The azimuthal curvature term in the Czochralski meniscus height

A Czochralski crystal of radius R lifts the melt beneath it into a meniscus. The meniscus meets the crystal on the triple line, at a height h above the flat melt. A closed formula for this height is

h_L = √(a²(1 − sin α) + b²) − b,  with b = a² cos α/(4R) and a² = 2γ/(ρg).  (1)

Here γ is the surface tension of the melt, ρ its density, g the acceleration of gravity and α the angle between the meniscus and the vertical at the triple line. The subscript L marks the assumption behind the formula: the curvature of the meniscus around the crystal axis is taken to vary linearly with height. We locate this assumption in the derivation, replace it by an expansion in the inverse radius, and evaluate the change for a model of a 300 mm silicon body.

1. Premises and conventions

The melt is at rest, with uniform γ and ρ. The gas above it has uniform pressure. The meniscus is symmetric about the crystal axis, and the melt surface extends outward without limit and becomes flat far from the crystal.

Let r be the distance from the axis and z the height above the flat level. Let φ be the angle between the meniscus profile and the horizontal, so that dr/dz = −cot φ. Far away, z = 0 and φ = 0. On the triple line, r = R, z = h and φ = φ₀ = π/2 − α. The angle α is positive when the meniscus runs outward as it descends from the crystal, and we take 0 ≤ α < π/2. Angles in formulas are in radians.

The following abbreviations are used throughout:

ℓ = a/√2,  ε = ℓ/R,  s = sin(φ₀/2),  c = cos(φ₀/2).

The length ℓ = √(γ/(ρg)) is the capillary length, and ε is the small parameter of the expansion. The half-angle identities give

1 − sin α = 2s²,  cos α = 2sc,  b = ℓεsc.

2. The first integral

At height z the pressure in the liquid lies below the gas pressure by ρgz. By the Laplace-Young law this difference equals γ times the sum of the two principal curvatures of the surface, counted positive where the surface is concave toward the gas.

The meridional curvature is the bending of the profile in a plane through the axis. It is concave toward the gas and equals sin φ dφ/dz. The azimuthal curvature comes from the surface wrapping around the axis. It is convex toward the gas and has the magnitude sin φ/r. The two therefore enter with opposite signs:

sin φ dφ/dz − sin φ/r = 2z/a².  (2)

The first term is the derivative of −cos φ with respect to z. Integrating from the flat melt up to a point of height z and slope angle φ gives

z²/a² = 1 − cos φ − ∫ (sin φ/r) dz,  (3)

where the integral runs from the flat melt to that point. On the triple line this becomes

h² = h₀² − a²J,  J = ∫₀ʰ (sin φ/r) dz,  (4)

with

h₀ = a√(1 − sin α) = 2ℓs.

The height h₀ is that of a plane meniscus, the limit of infinite R. The integrand of J is positive, so a crystal of finite radius holds a lower meniscus than a plane wall at the same angle. Equation (4) follows from the premises of section 1 without approximation, but J depends on the profile, which is still unknown.

3. Where the assumption enters

The integrand of J is known at both ends. It is zero on the flat melt and cos α/R on the triple line. Scale the height and the integrand by their values on the triple line:

ζ = z/h,  w(ζ) = (sin φ/r)/(cos α/R).

The function w runs from w(0) = 0 to w(1) = 1. Call the area under it the shape factor k:

k = ∫₀¹ w dζ,  so that J = kh cos α/R.  (5)

Since a² cos α/R = 4b, equation (4) turns into the quadratic h² + 4kbh = h₀². Its positive root is

h = √(h₀² + 4k²b²) − 2kb.  (6)

Everything unknown about the profile now sits in the single number k. The linear assumption is the choice w = ζ, a straight line between the two known end points. It amounts to evaluating J by the trapezoid rule with one interval. It gives k = 1/2, and with that value equation (6) is equation (1).

The order of the resulting error can be read from (6). For b much smaller than h₀,

h = h₀ − 2kb + 2k²b²/h₀ + …  (7)

The shape factor multiplies the leading finite-radius term. If k differs from 1/2 by an amount that survives as R grows, equation (1) is in error at order 1/R, the same order as the effect it describes. The first task is therefore to find k in the limit of large R.

4. The first correction

The integral J already carries a factor 1/R. To obtain it to first order we may set r = R in the integrand and use the profile of the plane meniscus. That profile is equation (3) without its integral:

z = a√(1 − cos φ) = 2ℓ sin(φ/2).

Dividing by the height 2ℓs of the plane meniscus gives sin(φ/2) = sζ. Then sin φ = 2sζ√(1 − s²ζ²), and division by cos α = 2sc gives

w(ζ) = ζ√(1 − s²ζ²)/c.  (8)

For 0 < ζ < 1 the square root exceeds √(1 − s²) = c. The curve w(ζ) thus lies above the straight line at every interior point. The reason is that the height follows sin(φ/2), whereas the azimuthal curvature follows sin φ, which levels off as the meniscus steepens toward the vertical.

The substitution t = 1 − s²ζ² integrates (8) and gives the large-radius shape factor:

k₀ = (1 − c³)/(3s²c) = 1/3 + 1/(3c(1 + c)).  (9)

The second form follows from s² = (1 − c)(1 + c). It shows that k₀ rises steadily as c falls. For a nearly flat meniscus c tends to 1 and k₀ tends to 1/2. For a meniscus that is vertical at the triple line, c = 1/√2 and k₀ = 0.609. Over the whole range,

2k₀ − 1 = (1 − c)(2 + c)/(3c(1 + c)) > 0.

By (7), the lowering of the meniscus at first order is 2k₀b, where equation (1) has b. The first correction, to be added to h_L, is therefore

δ₁ = −(2k₀ − 1)b = −(a²/(6R)) · s(1 − c)(2 + c)/(1 + c).  (10)

It is negative at every angle in the range. The straight line underestimates the azimuthal curvature, and at this order equation (1) places the triple line too high.

For small φ₀ we have s ≈ φ₀/2 and 1 − c ≈ φ₀²/8, so δ₁ tends to −a²φ₀³/(64R). The term b itself is proportional to φ₀ in that limit. The first correction thus belongs to steep menisci and fades, relative to b, as φ₀².

5. The next order

To judge whether δ₁ represents the error of equation (1) at a given radius, we need the term that follows it. Two effects were left out in section 4. The profile is lower than the plane one, and the local radius r is larger than R.

Write Z = z/ℓ and X = (r − R)/ℓ, and regard both as functions of φ. Equation (3) becomes

Z²/2 = 1 − cos φ − ε ∫ sin φ dZ/(1 + εX).

Expand Z = Z₀ + εZ₁ + … and X = X₀ + …. The terms without ε give the plane profile, Z₀ = 2 sin(φ/2). The terms of first order give

Z₀Z₁ = −A(φ),  A(φ) = ∫ sin φ dZ₀ = (4/3)(1 − cos³(φ/2)),

with the integral taken from 0 to φ. The geometric relation dr/dz = −cot φ gives

dX₀ = −cot φ dZ₀ = −(cos φ/Z₀) dφ,

with X₀ = 0 on the triple line. Expanding the integrand of J to first order in ε now yields

J = εA(φ₀) + ε²(P − Q),  P = ∫ sin φ dZ₁,  Q = ∫ X₀ dA.

Both integrals run from φ = 0 to φ₀. The term P comes from the change of the profile, and Q from the growth of r.

Integrate each by parts. For P the result is

P = Z₁(φ₀) sin φ₀ − ∫ Z₁ cos φ dφ.

For Q the boundary term X₀A vanishes at both ends. On the triple line X₀ is zero. On the flat melt X₀ grows as ln(1/φ) while A falls as φ². Hence

Q = −∫ A dX₀ = ∫ (A/Z₀) cos φ dφ = −∫ Z₁ cos φ dφ.

The same integral appears in P and in Q, and it cancels in their difference. With Z₁(φ₀) = −A(φ₀)/(2s) and sin φ₀ = 2sc, what remains is P − Q = −cA(φ₀). Equation (9) gives A(φ₀) = 4s²ck₀, so through second order

J = 4s²ck₀ ε(1 − cε).

To convert this into a shape factor, use (5) with cos α = 2sc and with the first-order height h = 2ℓs(1 − ck₀ε). The result is k = k₀(1 − cε)/(1 − ck₀ε), or to first order in ε,

k = k₀[1 − c(1 − k₀)ε].  (11)

Because k₀ < 1, a finite radius lowers k from its limiting value. Inserting (11) into (7) gives the height through second order:

h/ℓ = 2s − 2sck₀ ε + sc²k₀(2 − k₀) ε².  (12)

Equation (1), expanded to the same order, reads

h_L/ℓ = 2s − sc ε + (sc²/4) ε².

The terms in ε differ by the correction δ₁ of equation (10). The terms in ε² differ by

δ₂ = ℓε²sc²[k₀(2 − k₀) − 1/4].  (13)

Since k₀ lies between 1/2 and 1, the bracket is positive, and δ₂ offsets δ₁. The ratio of their magnitudes is

δ₂/|δ₁| = εc[k₀(2 − k₀) − 1/4]/(2k₀ − 1).  (14)

Equation (12) can be checked by a separate route at small slope. There φ ≈ −dz/dr, and equation (2) reduces to the linear equation d²z/dr² + (1/r) dz/dr = z/ℓ². Its decaying solution is proportional to the modified Bessel function K₀(r/ℓ). Fixing the slope at r = R and using the large-argument expansions of K₀ and K₁ gives

h = ℓφ₀ K₀(1/ε)/K₁(1/ε) = ℓφ₀(1 − ε/2 + 3ε²/8 + …).

Setting s = φ₀/2, c = 1 and k₀ = 1/2 in (12) reproduces all three terms. Equation (1) reproduces the first two and has 1/8 in place of 3/8.

6. Size of the correction for a 300 mm body

Take a crystal of diameter 300 mm, so that R = 150 mm, and g = 9.81 m/s². The silicon melt is represented by a model liquid with an assumed surface tension of 0.75 N/m and an assumed density of 2500 kg/m³. The numbers that follow are results for this model.

The angle α is tied to the shape of the crystal by a further premise: the crystal surface and the meniscus meet at a fixed growth angle α_g. With L the grown length, the radius then changes as

dR/dL = tan(α − α_g).  (15)

In the cylindrical body α = α_g, for which we assume 11°.

These inputs give a = 7.82 mm, ℓ = 5.53 mm and ε = 0.0369. The half-angle factors are s = 0.636 and c = 0.772, and b = 100.1 µm.

At half height, equation (8) gives w = 0.614, where the straight line has 1/2. The area under the curve is k₀ = 0.577, and the finite-radius term of (11) reduces it to k = 0.570. The two corrections are

δ₁ = -15.4 µm,  δ₂ = 1.6 µm.

The second is about a tenth of the first in magnitude. Their sum, written δ from here on, is -13.8 µm. The successive values of the height are:

Plane meniscus, h₀: 7.0350 mm
Linear assumption, h_L: 6.9357 mm
With the first correction, h_L + δ₁: 6.9202 mm
With both corrections, h_L + δ₁ + δ₂: 6.9219 mm
Equation (6) with k from (11): 6.9218 mm

The last two entries agree, so the correction can be applied without changing the form of equation (1): replace b by 2kb in both places.

The weight of δ depends on what it is compared with. Its magnitude is 0.20 % of the height h_L. The finite-radius effect itself, the drop below h₀, is 99.4 µm according to equation (1) and 113.2 µm after correction. The drop thus grows by 14 %.

By (15), a crystal that is widening or narrowing has α different from α_g. At the same radius, equations (9), (10) and (13) give:

α = 0°:  k₀ = 0.609,  δ₁ = -22.32 µm,  δ₂ = 1.59 µm
α = 11°:  k₀ = 0.577,  δ₁ = -15.44 µm,  δ₂ = 1.63 µm
α = 30°:  k₀ = 0.540,  δ₁ = -6.99 µm,  δ₂ = 1.52 µm
α = 60°:  k₀ = 0.509,  δ₁ = -0.90 µm,  δ₂ = 0.92 µm

The first correction shrinks quickly as the meniscus flattens, in line with its φ₀³ limit. At α = 60° the two terms nearly cancel, and δ₁ alone no longer represents the error.

The angle α runs in the plot from a vertical to a nearly flat meniscus, with δ₁, δ₂ and their sum δ drawn for the model melt at R = 150 mm. For steep menisci, including the one at the growth angle of 11°, the sum follows δ₁ and equation (1) places the triple line too high. Because δ₂ fades more slowly than δ₁, the sum changes sign near α = 60°, and for flatter menisci equation (1) lies slightly too low.

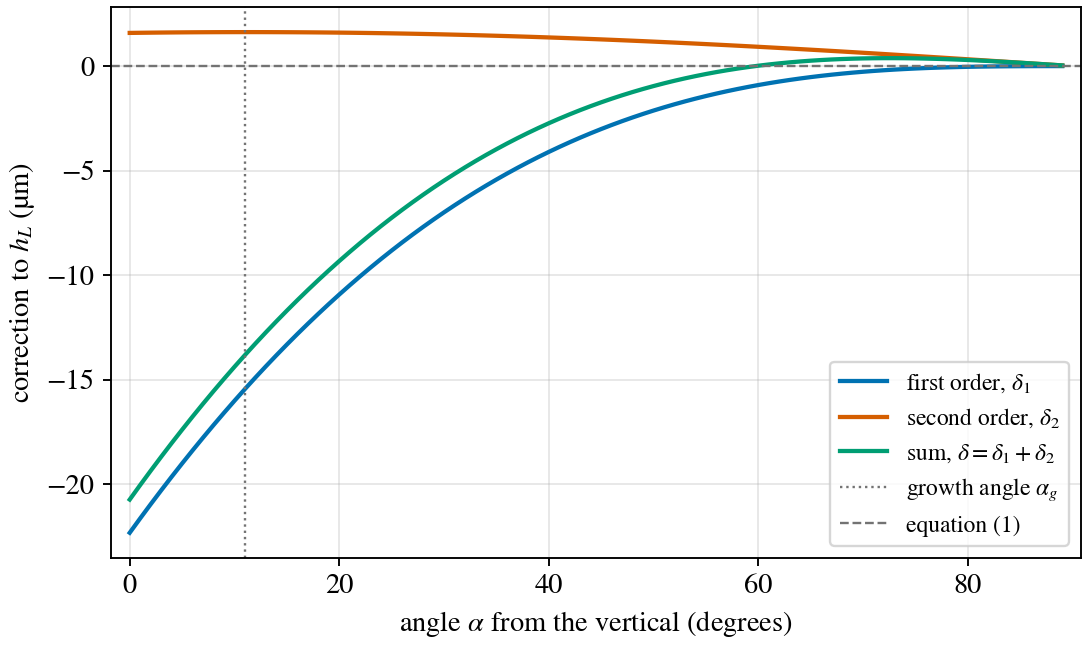

7. Consequences for the quantities used in control

Surface tension. To leading order h is proportional to √γ, so a relative change Δγ/γ changes the height by h₀Δγ/(2γ). The correction δ is equivalent to lowering γ by 0.39 %. If γ is uncertain by more than that, its uncertainty moves the predicted height further than the linear assumption does.

Force on the crystal. Take the growth front to be flat and at height h. The melt pulls the crystal downward through the surface tension on the triple line and through the pressure deficit ρgh under the front:

F = 2πRγ cos α + πR²ρgh.

At given R and α the correction changes F by πR²ρgδ. Expressed as a mass on a load cell, equation (1) overstates the pull by 2.4 g.

Angle inferred from a height. To leading order, differentiation of h₀ = 2ℓs gives ∂h/∂α = −ℓc, a fall of 74.5 µm per degree. Suppose that the true height is known and equation (1) is solved for α. Because the formula lies too high by |δ|, it returns an angle that is too large by

Δα = |δ|/(ℓc) = 0.19°.

Inserted into (15), this error predicts a taper for a crystal that is in fact cylindrical. Over a grown length of 100 mm, the predicted diameter drifts upward by 2L tan Δα = 0.65 mm.

Dependence of height on radius. The plane height h₀ does not depend on R, so the whole of ∂h/∂R at fixed α comes from the azimuthal term. Differentiating (1) and (12), with b and ε both proportional to 1/R, gives

∂h_L/∂R = (b/R) h_L/(h_L + b),

∂h/∂R = 2k₀(b/R)[1 − c(2 − k₀)ε].

For the model body these are 6.58 × 10⁻⁴ and 7.39 × 10⁻⁴. The corrected slope is larger by 12 %. As R grows, the ratio of the two slopes tends to 2k₀ = 1.15. The absolute error of the height vanishes in that limit, while the relative error of this derivative persists.

Growth of a radius disturbance. Hold h fixed and let the radius depart from its steady value by a small amount ΔR. The angle must then change by Δα such that

(∂h/∂R)ΔR + (∂h/∂α)Δα = 0.

The first derivative is positive and the second negative, so a larger radius brings a larger angle. Linearising (15) about α = α_g gives

d(ΔR)/dL = ΔR/Λ,  Λ = |∂h/∂α|/(∂h/∂R).

At fixed height the disturbance therefore grows exponentially, by a factor e over the grown length Λ. To leading order in ε, |∂h/∂α| = ℓc and ∂h/∂R = 2kb/R, which gives

Λ = R²/(kh₀).

The linear assumption, k = 1/2, gives Λ = 6.4 m. The derived value k₀ gives Λ = 5.5 m. At this order, equation (1) underestimates the growth rate of the disturbance by the factor 2k₀.

8. Range of validity

Equations (4) to (6) hold for a static, axisymmetric meniscus of uniform surface tension and density on a melt of unlimited extent, with 0 ≤ α < π/2. Equations (10) to (13) are terms of an expansion at fixed α and require in addition that ε = ℓ/R be small.

The use of δ₁ alone as the error of equation (1) requires further that the ratio (14) be small. For the model body this ratio is 0.105. It varies as 1/R and would reach 1 at R = 16 mm, so at the assumed growth angle δ₁ is the leading error for radii well above that value. For the 300 mm body, the meniscus stands 14 µm below the height given by equation (1), through second order in ℓ/R.